A free electron, described by the one-particle Dirac equation, starts as a wave packet with equal shares of positive and negative energy. Its mean position then trembles as it drifts; a packet of positive energy alone would only drift. The momenta $p$ along $z$ follow a Gaussian with mean zero and width $\sigma$. That width is not written on the figure, but the green curve contains it. Atomic units are used throughout: $\hbar=m=e=1$, $c=137.04$, and $T=1.673\times10^{-4}$.

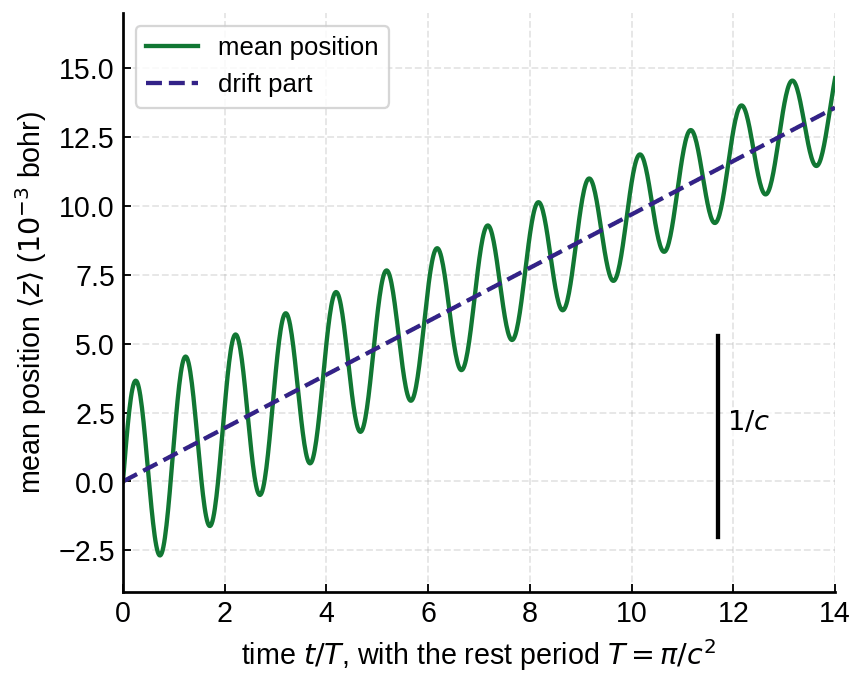

**1. The mean momentum is zero, yet the dashed line climbs. What first estimate of $\sigma$ does its slope give?**

For slow momenta, the positive-energy part moves with velocity $p$ and the negative-energy part with $-p$. In this packet their weights are $\tfrac12(1+p/c)$ and $\tfrac12(1-p/c)$, so the mean velocity at each momentum is $p^2/c$. This is never negative, and opposite momenta don't cancel. Averaging gives $v\approx\sigma^2/c$.

At the right edge the dashed line has reached about $13.6\times10^{-3}$ bohr, after $14T=2.342\times10^{-3}$. Hence $v\approx5.8$, and $\sigma\approx\sqrt{5.8\times137}\approx28$.

**2. The trembling shrinks. Can its decay give $\sigma$ without using the slope?**

Each momentum oscillates at its own angular frequency, about $2c^2+p^2$, so the contributions fall out of step. Averaging their phases over the Gaussian gives the amplitude

$$A(t)\approx\frac{1}{2c}\left(1+4\sigma^4t^2\right)^{-1/4}.$$

The black bar has length $1/c$, twice the amplitude $1/(2c)$. Look for the time at which a green peak stands only a quarter of the bar above the dashed line directly below it. There $A$ is half of $1/(2c)$, so $1+4\sigma^4t^2=16$ and

$$\sigma^2=\frac{\sqrt{15}}{2t}.$$

Call your reading $t=nT$. Then $\sigma^2\approx11\,575/n$, which gives $\sigma\approx30$. Misjudging $n$ by one whole period shifts the result by only about 1.

**3. The slope gave 28 and the decay 30. Which estimate needs correcting?**

The slope estimate does. The velocity $p^2/c$ holds only for slow momenta; the full expression is

$$\frac{p^2/c}{1+p^2/c^2}.$$

The denominator is only 1.05 at $p=30$, but 1.19 at $p=60$. Such fast momenta are rare, yet the factor $p^2$ gives them a large say in the drift. Ignoring the denominator therefore makes $\sigma$ come out too small. With $\sigma=30$, the simple formula predicts $v=6.6$, while the full average gives 5.8, the slope of the dashed line.

The decay estimate also uses a slow-momentum formula, but late in the motion this does little harm. The fast contributions have largely cancelled one another, and the surviving oscillation comes mainly from slow momenta. One width, $\sigma=30$, now accounts for both the climb and the decay.

**4. At $t=14T$, an oscillation with the rest period would have completed whole cycles and returned to the dashed line. Where is the green curve, and could this offset serve as a third measure of $\sigma$?**

Follow the last rising stretch to the right edge: the curve has already crossed the dashed line. The oscillation is ahead of the rest rhythm, as it should be, since every nonzero momentum raises the frequency. The same Gaussian average gives the phase lead

$$\varphi\approx\tfrac12\arctan(2\sigma^2t).$$

For $\sigma=30$ and $t=14T$, $2\sigma^2t=4.22$ and $\varphi\approx0.67$ rad. With $A\approx1.75\times10^{-3}$ bohr, the green curve should stand $A\sin\varphi\approx1.1\times10^{-3}$ bohr above the dashed line. Check that gap against the vertical scale.

As a measure of $\sigma$, however, the lead soon loses its value. The arctangent cannot exceed $\pi/2$, so $\varphi$ never passes $\pi/4$, one eighth of a cycle, and it has already covered 85% of that way. Each nonzero momentum keeps gaining on the rest rhythm, but the faster ones cancel, leaving the average to ever slower momenta. The amplitude keeps falling after the phase has almost stopped advancing, so at late times the height of the peaks tells you more about $\sigma$ than their timing.